The Gill–Massar inequality concerns $N$ independent copies of a full-rank $d$-level state and a **separable** measurement, one whose elements are sums of tensor products of positive single-copy operators. Let $F_Q$ be the single-copy quantum Fisher matrix, built from symmetric logarithmic derivatives, and $F_C$ the classical Fisher matrix of the whole record. For a locally unbiased estimator with covariance $V$ and a positive weight matrix $W$,

$$\operatorname{Tr}(F_Q^{-1}F_C)\le N(d-1),\qquad \operatorname{Tr}(WV)\ge\frac{\Big(\operatorname{Tr}\sqrt{F_Q^{-1/2}WF_Q^{-1/2}}\Big)^2}{(d-1)N}.$$

The comments below locate separability in the proof for $d=2$, then drop it by allowing joint measurements on pairs.

**On the state.** Each photon occupies its own time slot and is detected without loss. Its polarisation state is $\rho=(1+\mathbf r\cdot\boldsymbol\sigma)/2$, with degree of polarisation $0<r<1$. The parameters are the Cartesian components of $\mathbf r$, with $z$ along the true vector, and $W$ is the identity. Put $s=\sqrt{1-r^2}$, so that nearly pure means small $s$. The symmetric logarithmic derivatives are $\sigma_x$, $\sigma_y$ and $(\sigma_z-r)/s^2$, giving $F_Q=\operatorname{diag}(1,1,1/s^2)$.

**On "locally unbiased".** The mean of the estimator equals $\mathbf r$ to first order around the true point. The Cramér–Rao bound $V\ge F_C^{-1}$ then applies, with equality for the estimator $\mathbf r+F_C^{-1}\nabla\ln p_k$ built at that point, where $p_k$ is the probability of outcome $k$. From the entries of $F_C$ define the transverse and longitudinal information per photon,

$$t=\frac{F_{xx}+F_{yy}}{N},\qquad \ell=\frac{s^2F_{zz}}{N},$$

so that $\operatorname{Tr}(F_Q^{-1}F_C)=N(t+\ell)$. Since $(F_C^{-1})_{ii}\ge1/F_{ii}$ and $1/a+1/b\ge4/(a+b)$ for positive $a,b$, the scaled error obeys

$$C\equiv N\operatorname{Tr}V\ge\frac4t+\frac{s^2}{\ell}.\tag{1}$$

**On what holds before separability is used.** Take any measurement $\{E_k\}$ on a block of $n$ photons in the state $R=\rho^{\otimes n}$. Define

$$\tau_k=\frac{R^{1/2}E_kR^{1/2}}{p_k},\qquad \mathbf M=\sum_{j=1}^n\boldsymbol\sigma^{(j)},\qquad \mathbf m_k=\operatorname{Tr}(\tau_k\mathbf M).$$

Each $\tau_k$ is a density matrix, and completeness gives $\sum_kp_k\tau_k=R$. Direct multiplication shows that

$$\partial_{x,y}\rho=\frac{\rho^{1/2}\sigma_{x,y}\,\rho^{1/2}}{s},\qquad \partial_z\rho=\frac{\rho^{1/2}(\sigma_z-r)\rho^{1/2}}{s^2}.$$

The components of $\nabla\ln p_k$ are therefore $m_x/s$, $m_y/s$ and $(m_z-nr)/s^2$. Let a bar denote the average over outcomes, so that $\overline{m_z}=nr$. Per photon of the block,

$$t=\frac{\overline{m_x^2+m_y^2}}{ns^2},\qquad \ell=\frac{\overline{(m_z-nr)^2}}{ns^2},\qquad t+\ell=\frac{\overline{|\mathbf m|^2}-n^2r^2}{ns^2}.\tag{2}$$

**On the line where separability enters.** Set $n=N$ and split each separable element into products of rank-one operators; splitting outcomes cannot lower $F_C$. Each $\tau_k$ is then a product of pure states with unit Bloch vectors $\mathbf u_j$, and $\mathbf m=\sum_j\mathbf u_j$. For a product state,

$$\mathbf u_i\cdot\mathbf u_j=\operatorname{Tr}\big(\tau_k\,\boldsymbol\sigma^{(i)}\cdot\boldsymbol\sigma^{(j)}\big),\qquad i\ne j.\tag{3}$$

This is the step that needs the assumption. The right side is linear in $\tau_k$, so its average is its value in $R$, namely $r^2$. Hence $\overline{|\mathbf m|^2}=N+N(N-1)r^2$, and (2) gives $t+\ell=1$ for the split measurement and $t+\ell\le1$ for the original one. Adaptive photon-by-photon schemes are covered, because the element belonging to each complete record is a tensor product.

**On the qubit value.** Minimising (1) under $t+\ell\le1$ gives $t=2/(2+s)$, $\ell=s/(2+s)$ and

$$C_1=(2+s)^2=4+4s+s^2.\tag{4}$$

Measuring $\sigma_x,\sigma_y,\sigma_z$ on shares of the photons in the ratio $1:1:s$ reaches this value. The transverse components contribute $4+2s$ and the longitudinal one $2s+s^2$. Both linear terms come from dividing the photons between the direction and the length of $\mathbf r$.

**On dropping the assumption.** Let $N$ be even and measure the photons in successive pairs, with arbitrary elements on each pair. Equation (3) can now fail: in the singlet state both Bloch vectors vanish, while $\langle\boldsymbol\sigma^{(1)}\cdot\boldsymbol\sigma^{(2)}\rangle=-3$.

Let $P$ project onto the triplet, whose probability is $w=\operatorname{Tr}(RP)=1-s^2/4$. The component of $\mathbf M$ along any axis annihilates the singlet and has norm 2. Thus $|\mathbf m_k|\le2\operatorname{Tr}(\tau_kP)$, and since this trace is at most 1, $|\mathbf m_k|^2\le4\operatorname{Tr}(\tau_kP)$. Averaging gives $\overline{|\mathbf m|^2}\le4-s^2$, and (2) with $n=2$ becomes

$$t+\ell\le\tfrac32.\tag{5}$$

The Fisher matrix of a sequence is the sum of the averaged conditional Fisher matrices of its stages, so (5) also holds when each pair measurement depends on earlier results.

**On why the error does not fall by a third.** Using (5) in place of $t+\ell\le1$ gives the bound $\tfrac23(2+s)^2$, but a second constraint intervenes near purity. With $A=(M_x+iM_y)/2$, the Cauchy–Schwarz inequality gives

$$m_x^2+m_y^2=4|\operatorname{Tr}(\tau_kA)|^2\le4\operatorname{Tr}(\tau_kA^\dagger A),$$

and $\operatorname{Tr}(RA^\dagger A)=n(1-r)/2$. Likewise $\overline{(m_z-nr)^2}$ is at most the variance $ns^2$ of $M_z$ in $R$. For blocks of any size, therefore,

$$t\le\frac{2}{1+r},\qquad \ell\le1,\qquad C\ge C_{\rm floor}=2(1+r)+s^2=4-(1-r)^2.\tag{6}$$

For pairs, insert $\ell=\tfrac32-t$ in (1). The result decreases with $t$ up to $t=3/(2+s)$. This point lies at or beyond the limit on $t$ in (6) when $3r\ge1+2s$, that is, for $r$ at least $(3+4\sqrt3)/13$, or 0.764. In that range the minimum sits at $t=2/(1+r)$, and

$$C\ge C_-=2(1+r)+\frac{2s^2(1+r)}{3r-1}=4+s^2+\tfrac34s^4+O(s^6).\tag{7}$$

**On a measurement that comes close.** Let $\uparrow,\downarrow$ label the eigenstates of $\sigma_z$. Project each pair onto the singlet (outcome 0) and the three orthonormal triplet states

$$|v_k\rangle=\frac1{\sqrt3}\left(|{\uparrow\uparrow}\rangle+e^{i\varphi_k}\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2}+e^{2i\varphi_k}|{\downarrow\downarrow}\rangle\right),\qquad \varphi_k=\frac{2\pi k}{3},$$

with $k=1,2,3$. The probabilities and their gradients are

$$p_0=\frac{s^2}{4},\quad \nabla p_0=\Big(0,0,-\frac r2\Big),\qquad p_k=\frac w3,\quad \nabla p_k=\Big(\frac{\sqrt2}{3}\cos\varphi_k,\frac{\sqrt2}{3}\sin\varphi_k,\frac r6\Big).$$

Summing $\nabla p\,\nabla p^{\mathsf T}/p$ over the four outcomes gives the Fisher matrix $w^{-1}\operatorname{diag}(1,1,r^2/s^2)$ per pair. With $N/2$ pairs,

$$C_+=4w+\frac{2ws^2}{r^2}=4+s^2+\frac{3s^4}{2r^2}.\tag{8}$$

The singlet frequency measures the length of $\mathbf r$, and the distribution over the triplet outcomes measures its direction. Every pair serves both purposes, and no term linear in $s$ appears.

**On the first correction.** The best scaled error $C_2$ for pairs lies between (7) and (8), which agree through order $s^2$. Subtracting (4),

$$\boxed{C_2-C_1=-4\sqrt{1-r^2}+O\big((1-r^2)^2\big).}$$

The mean squared error falls by $4s/N$ at leading order, a relative saving of $s+O(s^2)$.

The separable error $C_1$ rises linearly from its pure-state limit of 4, whereas the pair curves $C_-$ and $C_+$ start flat and confine $C_2$ to the narrow gap between them. The scaled errors are plotted against $s$ over a range in which (7) holds, with $r$ = 0.99 marked. Near purity the pair curves lie close to $C_{\rm floor}$, so larger blocks have little left to gain.

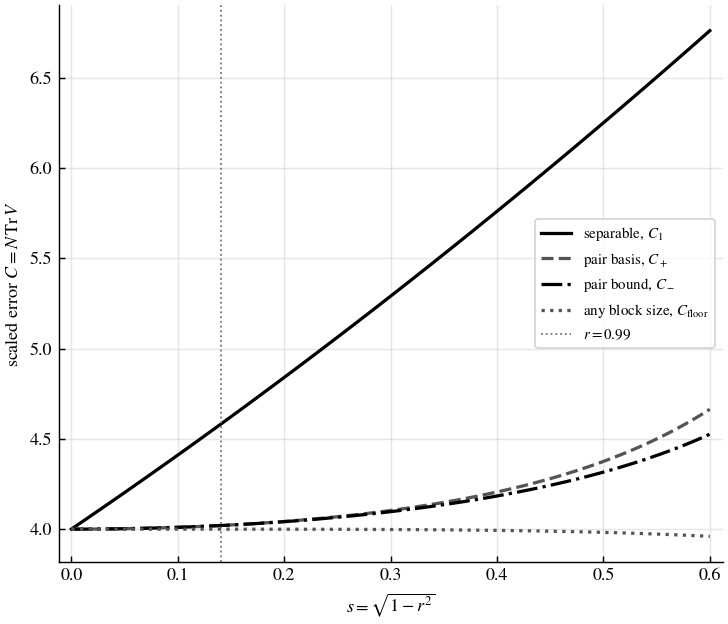

**On "two-step adaptive".** Both optimised schemes refer to the unknown $\mathbf r$. Estimate it first from $N_0$ photons with fixed Pauli measurements, and set the second stage by that estimate. Let $N_0\to\infty$ and $N_0/N\to0$ at fixed $r<1$. The estimate converges, and the second-stage Fisher matrix per photon is bounded and continuous in the settings because $\rho$ has full rank. So $F_C/N$ tends to its aligned value, and (4) and (8) are reached in this limit.

**On the size for nearly pure photons.** Three degrees of polarisation give:

| $r$ | Separable, $C_1$ | Pair bound, $C_-$ | Pair basis, $C_+$ | $C_{\rm floor}$ | Saving, $1-C_+/C_1$ |
|---|---|---|---|---|---|
| 0.9 | 5.9336 | 4.2247 | 4.2569 | 3.9900 | 28.3 % |
| 0.99 | 4.5842 | 4.0202 | 4.0205 | 3.9999 | 12.3 % |
| 0.999 | 4.1808 | 4.0020 | 4.0020 | 4.0000 | 4.3 % |

At $r$ = 0.99, the leading correction $4s$ is 0.5643, against the full difference $C_1-C_+$ of 0.5637. A root-mean-square error of 0.01 in the Bloch vector, with aligned settings and locally unbiased estimators, takes 4.58 × 10⁴ photons measured singly and 4.02 × 10⁴ measured in pairs. By (6), no joint measurement on larger blocks can lower $C$ from $C_1$ by more than 0.5843, so the pair basis already secures at least 96 % of the possible gain, to the nearest percent.